\section*{Diatomic chain: branches, gap, eigenvectors and their limits}

\subsection*{Premises and notation}

Light masses $m$ sit at $x=na$ and heavy masses $M>m$ at $x=(n+\tfrac12)a$. Equal harmonic springs $\kappa$ join nearest neighbours, and the motion is along the chain. The cell length is $a$, and $0\le k\le\pi/a$; negative $k$ gives the same frequencies. Write
\begin{equation}
\mu=\frac{mM}{m+M},\quad r=\frac mM,\quad \delta=\frac{M-m}{M+m},\quad \eta=1-\delta^2=\frac{4r}{(1+r)^2},
\end{equation}
with $s=\sin(ka/2)$ and $c=\cos(ka/2)$.

\subsection*{Results}

The optical ($+$) and acoustic ($-$) branches are
\begin{equation}\label{disp}
\omega_\pm^2=\frac\kappa\mu\,(1\pm\Delta),\qquad \Delta=\sqrt{1-\eta s^2}=\sqrt{\delta^2+\eta c^2}.
\end{equation}
Let $A$ and $B$ be the light and heavy amplitudes. With $\cos\theta=\delta/\Delta$ and $\sin\theta=\sqrt\eta\,c/\Delta$, the normalised vectors $(\sqrt m\,A,\sqrt M\,B)$ are
\begin{equation}\label{vec}
e_+=\left(\cos\tfrac\theta2,\,-\sin\tfrac\theta2\right),\qquad
e_-=\left(\sin\tfrac\theta2,\,\cos\tfrac\theta2\right).
\end{equation}
At $k=0$ the optical mode has $\omega_+^2=2\kappa/\mu$ and $mA+MB=0$. At $k=\pi/a$ the frequencies are $\sqrt{2\kappa/m}$, with the heavy sublattice at rest, and $\sqrt{2\kappa/M}$, with the light one at rest. The gap lies between these two values.

\textbf{Small $ka$.}
\begin{equation}\label{long}
\omega_-\simeq vk\left[1-\frac{4-3\eta}{96}(ka)^2\right],\quad v=a\sqrt{\frac{\kappa}{2(m+M)}},\qquad
\omega_+\simeq\sqrt{\frac{2\kappa}{\mu}}\left[1-\frac{\eta}{32}(ka)^2\right].
\end{equation}

\textbf{Near the zone edge}, $k=\pi/a-p$, with $pa\ll1$ and $pa\ll2\delta/\sqrt\eta$:
\begin{equation}\label{edge}
\omega_+^2\simeq\frac{2\kappa}{m}+\frac{\kappa(pa)^2}{2(M-m)},\qquad
\omega_-^2\simeq\frac{2\kappa}{M}-\frac{\kappa(pa)^2}{2(M-m)}.
\end{equation}

\textbf{Large mass ratio}, $r\ll1$:
\begin{equation}\label{heavy}
\omega_+^2\simeq\frac{2\kappa}{m}\left(1+rc^2+r^2c^2s^2\right),\qquad
\omega_-^2\simeq\frac{2\kappa}{M}\,s^2\left(1-rc^2\right).
\end{equation}

\textbf{Nearly equal masses}, $\delta\ll1$, with $\bar m=(m+M)/2$:
\begin{equation}\label{gap}
\omega_{\rm gap}=\sqrt{\frac{2\kappa}{m}}-\sqrt{\frac{2\kappa}{M}}\simeq\sqrt{\frac{2\kappa}{\bar m}}\left(\delta+\tfrac58\delta^3\right).
\end{equation}

\subsection*{Dimensional analysis}

The six quantities $\omega,\kappa,m,M,a,k$ involve mass, length and time, which leaves three dimensionless groups:
\begin{equation}
\frac{\mu\omega^2}{\kappa}=f(r,ka).
\end{equation}
Hence $\omega\propto\sqrt\kappa$ at fixed masses and $ka$, for small and large $\kappa$ alike. Multiplying both masses by $\lambda$ divides every frequency by $\sqrt\lambda$. The length $a$ sets the scale of $k$ and leaves the band edges unchanged. Equation~\eqref{disp} goes further: on each branch, $r$ and $ka$ enter $\mu\omega^2/\kappa$ through the single product $\eta s^2$.

\subsection*{Proofs}

\textbf{Branches and eigenvectors.} Insert displacements $A\,e^{i(kna-\omega t)}$ and $B\,e^{i[k(n+1/2)a-\omega t]}$ into Newton's equations:
\begin{equation}
m\omega^2A=2\kappa A-2\kappa cB,\qquad M\omega^2B=2\kappa B-2\kappa cA.
\end{equation}
In the variables $(\sqrt m\,A,\sqrt M\,B)$ this is the eigenvalue problem of
\begin{equation}
D=\begin{pmatrix}2\kappa/m&-2\kappa c/\sqrt{mM}\\-2\kappa c/\sqrt{mM}&2\kappa/M\end{pmatrix}
=\frac\kappa\mu\begin{pmatrix}1+\delta&-\sqrt\eta\,c\\-\sqrt\eta\,c&1-\delta\end{pmatrix}.
\end{equation}
Since $\delta=\Delta\cos\theta$ and $\sqrt\eta\,c=\Delta\sin\theta$, the half-angle identities give $De_\pm=(\kappa/\mu)(1\pm\Delta)e_\pm$. At $k=0$, $\Delta=1$ and $\cos\theta=\delta$, so $\tan(\theta/2)=\sqrt{m/M}$ and $B/A=-m/M$ in $e_+$. At the edge $c=0$, so $\theta=0$ and $\Delta=\delta$. As $k$ grows, $\Delta$ falls; $\omega_+$ therefore falls and $\omega_-$ rises, and the edge values bound the gap.

\textbf{Small $ka$.} Put $q=ka/2$, so $s^2\simeq q^2-q^4/3$. Expanding the root,
\begin{equation}
1-\Delta\simeq\frac{\eta s^2}{2}+\frac{\eta^2s^4}{8}\simeq\frac{\eta q^2}{2}\left[1-q^2\left(\frac13-\frac\eta4\right)\right],\qquad 1+\Delta\simeq2-\frac{\eta q^2}{2}.
\end{equation}
Square roots of these give~\eqref{long}.

\textbf{Zone edge.} Here $c=\sin(pa/2)$, so $\Delta\simeq\delta+\eta(pa)^2/(8\delta)$. Since $\kappa\eta/(8\mu\delta)=\kappa/[2(M-m)]$, equation~\eqref{edge} follows.

\textbf{Large mass ratio.} With $y=m\omega^2/(2\kappa)$ the determinant condition reads
\begin{equation}
y^2-(1+r)y+rs^2=0.
\end{equation}
Substituting $y_+=1+y_1r+y_2r^2$ gives $y_1=1-s^2=c^2$ and then $y_2=c^2-c^4=c^2s^2$. The product of the roots gives $y_-=rs^2/y_+$, hence~\eqref{heavy}. To leading order the acoustic branch is that of masses $M$ joined by springs $\kappa/2$, two springs $\kappa$ in series.

\textbf{Nearly equal masses.} With $m=\bar m(1-\delta)$ and $M=\bar m(1+\delta)$, the odd terms of $(1-\delta)^{-1/2}$ survive doubled in the difference, which is~\eqref{gap}. Away from the edge, where $\delta\ll\sqrt\eta\,c$,
\begin{equation}
\Delta\simeq\sqrt\eta\,c+\frac{\delta^2}{2\sqrt\eta\,c}.
\end{equation}
For $\delta\to0$ the acoustic branch becomes $\omega_-^2=(4\kappa/m)\sin^2(ka/4)$, that of a monatomic chain with spacing $a/2$.

\subsection*{Crossovers}

\textbf{Sound to flat band.} The line $\omega=vk$ reaches the acoustic edge frequency $\sqrt{2\kappa/M}$ at
\begin{equation}
k_{\rm c}a=2\sqrt{1+r},
\end{equation}
which moves from 2 for $r\to0$ to $2\sqrt2$ for $r\to1$.

\textbf{Mass contrast to coupling.} The two terms in $\Delta^2=\delta^2+\eta c^2$ are equal at a distance $p_{\rm c}$ from the edge, where
\begin{equation}
\sin\frac{p_{\rm c}a}{2}=\frac{M-m}{2\sqrt{mM}}.
\end{equation}
There $\theta=\pi/4$, and the light sublattice carries the fraction $\cos^2(\pi/8)$ of the optical mode's kinetic energy. Closer to the edge it carries more. A solution requires $M/m\le3+2\sqrt2$; above this ratio the fraction exceeds $\cos^2(\pi/8)$ at every $k$.

\subsection*{LiF along [111]}

In rock salt, Li and F planes alternate along [111] with equal spacing. For longitudinal waves in this direction each plane moves rigidly along its normal, and inversion about a site makes its two neighbouring planes equivalent. The model premise is that adjacent planes alone interact, with constant $\kappa$ per atom. The cell length is then $a=a_{\rm c}/\sqrt3$, where $a_{\rm c}=$ 4.028 Å is the cubic lattice constant (compiled value, room temperature, from a study of the compression behaviour of lithium fluoride). This gives $a=$ 2.33 Å. The masses are 6.94 amu for Li and 18.998 amu for F, so $M/m=$ 2.74, $r=$ 0.365, $\delta=$ 0.465 and $\eta=$ 0.784.

Two calibrations of $\kappa$ are possible. The first identifies the optical mode at $k=0$ with the LO mode at 657.121 cm$^{-1}$ (compiled value, arXiv:2311.05107), so $\kappa=\mu\omega_{\rm LO}^2/2$. The second matches the sound speed. The longitudinal modulus for [111] in a cubic crystal is $\mathcal C_{\rm L}=(\mathcal C_{11}+2\mathcal C_{12}+4\mathcal C_{44})/3$, and the density is $4(m+M)/a_{\rm c}^3$. Equating $v^2$ to modulus over density gives
\begin{equation}
\kappa=\tfrac32\,\mathcal C_{\rm L}a_{\rm c}.
\end{equation}
The compiled constants (Oses 2018) are $\mathcal C_{11}=$ 113.55, $\mathcal C_{12}=$ 47.6 and $\mathcal C_{44}=$ 63.5 GPa. Frequencies below are wavenumbers, $\omega/2\pi$ divided by the speed of light.

\begin{center}
\begin{tabular}{lcc}
Quantity & $\kappa$ from LO mode & $\kappa$ from elasticity\\ \hline
$\kappa$ (N/m) & 64.7 & 93.2\\
Optical, $k=0$ (cm$^{-1}$) & 657 & 789\\
Optical, edge (cm$^{-1}$) & 562 & 675\\
Acoustic, edge (cm$^{-1}$) & 340 & 408\\
Gap (cm$^{-1}$) & 222 & 267\\
$v$ (km/s) & 6.37 & 7.65\\
\end{tabular}
\end{center}

The second $\kappa$ is 1.44 times the first. The chain fixes $\omega_+(0)\,a/v=4/\sqrt\eta$ independently of $\kappa$, so no single $\kappa$ reproduces both sets of compiled values. The ratio of the edge frequencies, $\sqrt{M/m}=$ 1.65, is common to both columns.

The crossovers also do not depend on $\kappa$: $k_{\rm c}=$ 0.744 $\pi/a$ and $p_{\rm c}=$ 0.352 $\pi/a$. The mass ratio lies below $3+2\sqrt2$, so both crossovers lie inside the zone.

The acoustic branch drops away from the line $\omega=vk$ as $k$ grows and flattens towards the zone edge. The figure shows both LiF branches from equation~\eqref{disp}, with $\kappa=$ 64.7 N/m from the LO mode. The horizontal lines bound the gap, and the sound line crosses the lower one at $k_{\rm c}$.

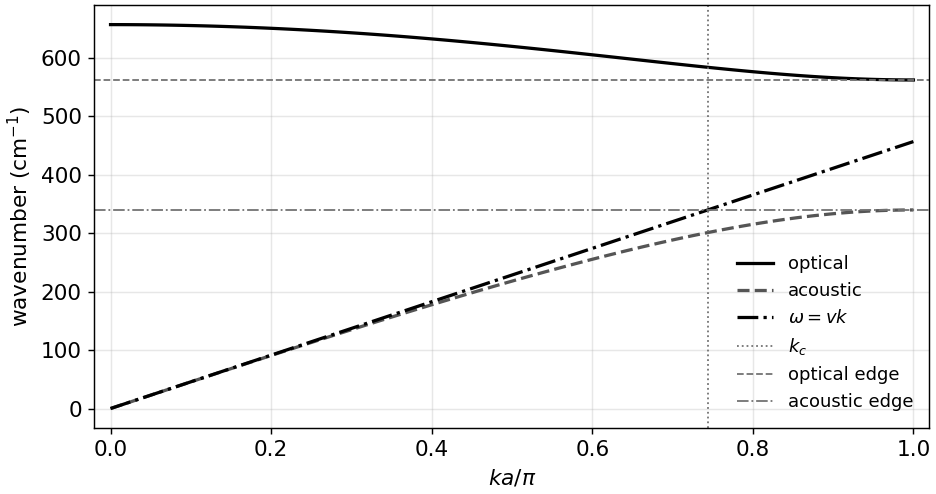

At $ka=\pi/2$ the full value of $m\omega_+^2/(2\kappa)$ is 1.215; equation~\eqref{heavy} gives 1.183 to first order in $r$ and 1.216 to second. In units of $\sqrt{2\kappa/\bar m}$ the full gap is 0.5408; equation~\eqref{gap} gives 0.4649 to first order in $\delta$ and 0.5277 with the cubic term.